Appendix: Limits and scaling of the minimum snubber capacitance for ring-free damping

1. Model and dimensionless form

A step voltage V drives a loop inductance L in series with a node. From the node to the return run two parallel branches: the linearised device capacitance C, and a resistor Rs in series with a capacitor Cs. All elements are constant and positive, Rs is the sole resistance, and no energy is stored before the step. "Ring-free" means that all three poles s are real.

The four parameters contain two independent dimensions, impedance and time, so two groups remain:

k = Cs/C,  r = Rs/√(L/C).

With x = s√(LC) and τ = rk = RsCs/√(LC), the condition sL + 1/Y = 0, where Y = sC + sCs/(1 + sRsCs), becomes

P(x) = (1 + τx)(x² + 1) + kx² = τx³ + (1 + k)x² + τx + 1 = 0.

2. The threshold

Put y = 1/x, which turns the condition into y³ + τy² + (1 + k)y + τ = 0. Its discriminant is

Δ = −4τ⁴ + (k² + 20k − 8)τ² − 4(1 + k)³.

The roots are real if and only if Δ ≥ 0. As a quadratic in τ², Δ has real zeros only if

(k² + 20k − 8)² − 64(1 + k)³ = k(k − 8)³ ≥ 0.

For 0 < k < 8 this fails, Δ is negative for every τ, and a complex pair exists whatever Rs is. Hence Cs ≥ 8C is necessary. For k ≥ 8 the ring-free window is r₋ ≤ r ≤ r₊, with

r±² = [k² + 20k − 8 ± √(k(k − 8)³)]/(8k²).

At k = 8 the window shrinks to a point, τ = 3√3, and P(x) = 3√3 (x + 1/√3)³. The three poles coincide at s = −1/√(3LC), for

Cs = 8C,  Rs = (3√3/8)√(L/C).

3. Just above the threshold

Let k = 8 + δ with 0 < δ ≪ 1. Expanding r± gives

r± = 3√3/8 − (√3/64)δ ± (√6/576)δ^(3/2) + O(δ²).

The centre of the window moves linearly in δ, while its width is (√6/288)δ^(3/2). The window is therefore a cusp: close to the threshold, a small excess of Cs buys a much smaller tolerance in Rs.

4. Large snubber capacitance, or small device capacitance

For k → ∞ the square root expands as k² − 12k + 24 + O(1/k), and

r₊ = 1/2 + 1/k + O(1/k²),
r₋ = (2/√k)[1 − 1/(2k) + O(1/k²)].

Cs → ∞ at fixed L, C and Rs. Here r is fixed and r₋ → 0, so the upper edge decides. One pole tends to −1/(RsCs). The other two obey rx² + x + r = 0, the equation of a parallel RLC circuit, which has real roots for r ≤ 1/2. The finite snubber raises this bound by 1/k.

C → 0 at fixed L, Rs and Cs. Here r → 0 while r√k = Rs√(Cs/L) stays fixed, so the lower edge decides: Rs ≥ 2√(L/Cs)[1 − C/(2Cs)] to this order. Two poles approach those of the series circuit L, Rs, Cs, and the third tends to −1/(RsC).

The leading edges r = 1/2 and r = 2/√k cross at k = 16, twice the true threshold. The corrections in 1/k thus matter for locating the minimum capacitance.

The full edges r₋ and r₊ meet in a cusp at k = 8, whereas the leading edges cross only at k = 16, where the true window already extends from r = 0.483 to r = 0.567. Both pairs of edges are plotted against k; in these dimensionless variables the curves hold for any L and C.

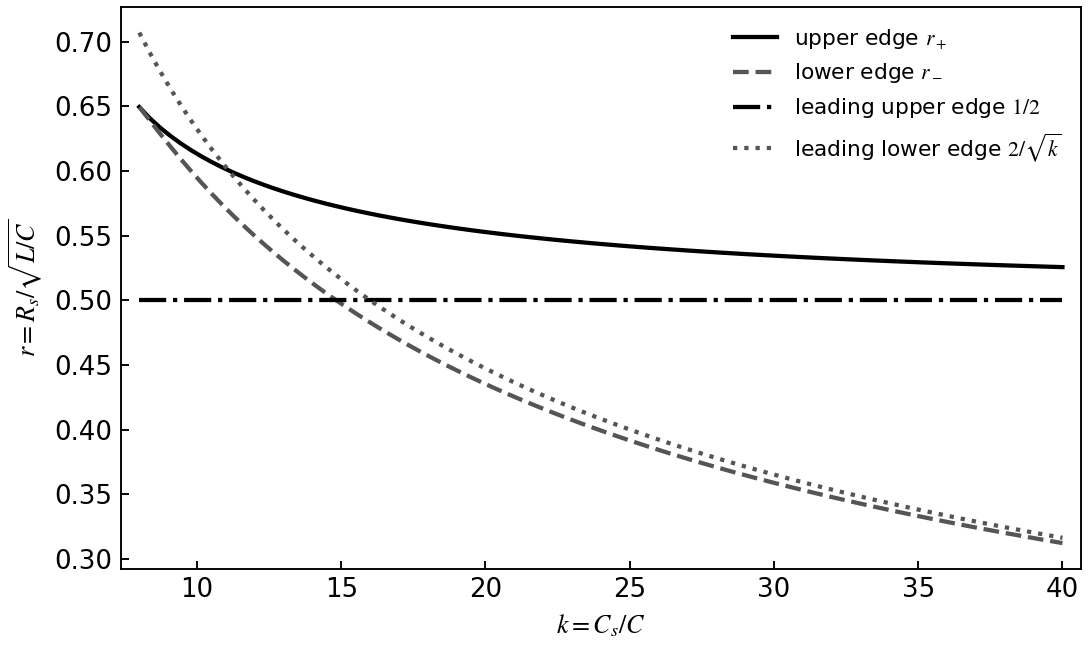

5. Small snubber capacitance, or large device capacitance

For k → 0 at fixed τ, set x = i + ξ in P(x) = 0. To first order in k,

ξ = −(k/2)(τ + i)/(1 + τ²).

The decay rate σ = −Re s is then kτ/[2(1 + τ²)√(LC)]. It is largest at τ = 1, that is Rs = √(LC)/Cs, where σ = k/(4√(LC)). In this regime the best attainable damping is proportional to Cs, and the best Rs to 1/Cs.

If instead Cs → 0 or C → ∞ with the other elements fixed, τ also tends to zero, and σ → RsCs²/(2LC²).

6. Small and large resistance or inductance

Small r at fixed k is reached by Rs → 0 or by L → ∞. The undamped pair is x₀ = ±i/√(1 + k), set by C and Cs in parallel. The term τx(x² + 1) shifts it by −τk/[2(1 + k)²], so

σ → RsCs²/[2L(C + Cs)²].

Large r at fixed k is reached by Rs → ∞ or by L → 0. Dividing P by 1 + τx leaves x² + 1 + x/r = 0 to first order in 1/r, so

σ → 1/(2RsC),

with the pair near ±i, set by C alone. Both extremes ring.

In units of 1/√(LC) the two rates are rk²/[2(1 + k)²] and 1/(2r). They cross at r = (1 + k)/k. For k ≪ 1 this is r = 1/k to leading order, the optimum τ = 1 of Section 5.

7. Overshoot and energy at the threshold

Real poles do not exclude an overshoot. The node voltage has the transform V(1 + τx)/[xP(x)]. At the triple pole, with z = t/√(3LC), inversion gives

v/V = 1 + (z² − z − 1)e^(−z),  d(v/V)/dz = z(3 − z)e^(−z).

The voltage rises to one maximum, V(1 + 5e^(−3)) at z = 3, and then falls monotonically to V.

The source passes the charge (C + Cs)V and delivers (C + Cs)V². Half of it ends in the capacitances, so Rs dissipates

E = (C + Cs)V²/2

per step, independent of L and Rs. Ring-free damping therefore costs at least E = (9/2)CV².

8. Numbers for a SiC MOSFET rated at 3300 V

The given data are C = 200 pF, L = 60 nH and a voltage step of 1800 V. They yield √(L/C) = 17.3 Ω and an unsnubbered ringing frequency of 45.9 MHz.

At the threshold Cs = 1.60 nF and Rs = 11.2 Ω. The triple pole has a time constant of 6 ns. The voltage peaks at 2248 V after 18 ns, below the rated voltage.

Ring-free windows and energy per step:

k | Cs (nF) | lowest Rs (Ω) | highest Rs (Ω) | E (mJ)
8 | 1.60 | 11.25 | 11.25 | 2.92
12 | 2.40 | 9.524 | 10.25 | 4.21
16 | 3.20 | 8.363 | 9.821 | 5.51
32 | 6.40 | 6.024 | 9.220 | 10.7

At k = 32 the two-term edges of Section 4 agree with the full formula to within 1 percent.

The window in Rs is also a tolerance in L, because r varies as 1/√L at fixed k. With Rs at the geometric mean of its two edges, the circuit stays ring-free for inductances from L r₋/r₊ to L r₊/r₋. This range is 55.7 to 64.6 nH at k = 12, and 39.2 to 91.8 nH at k = 32. For k → ∞ the ratio r₊/r₋ grows as √k/4, whereas E grows as k.

At the other extreme, a snubber of 20 pF has k = 0.100. The first-order optimum of Section 5 is Rs = 173 Ω, and the ringing envelope then decays with a time constant of 139 ns.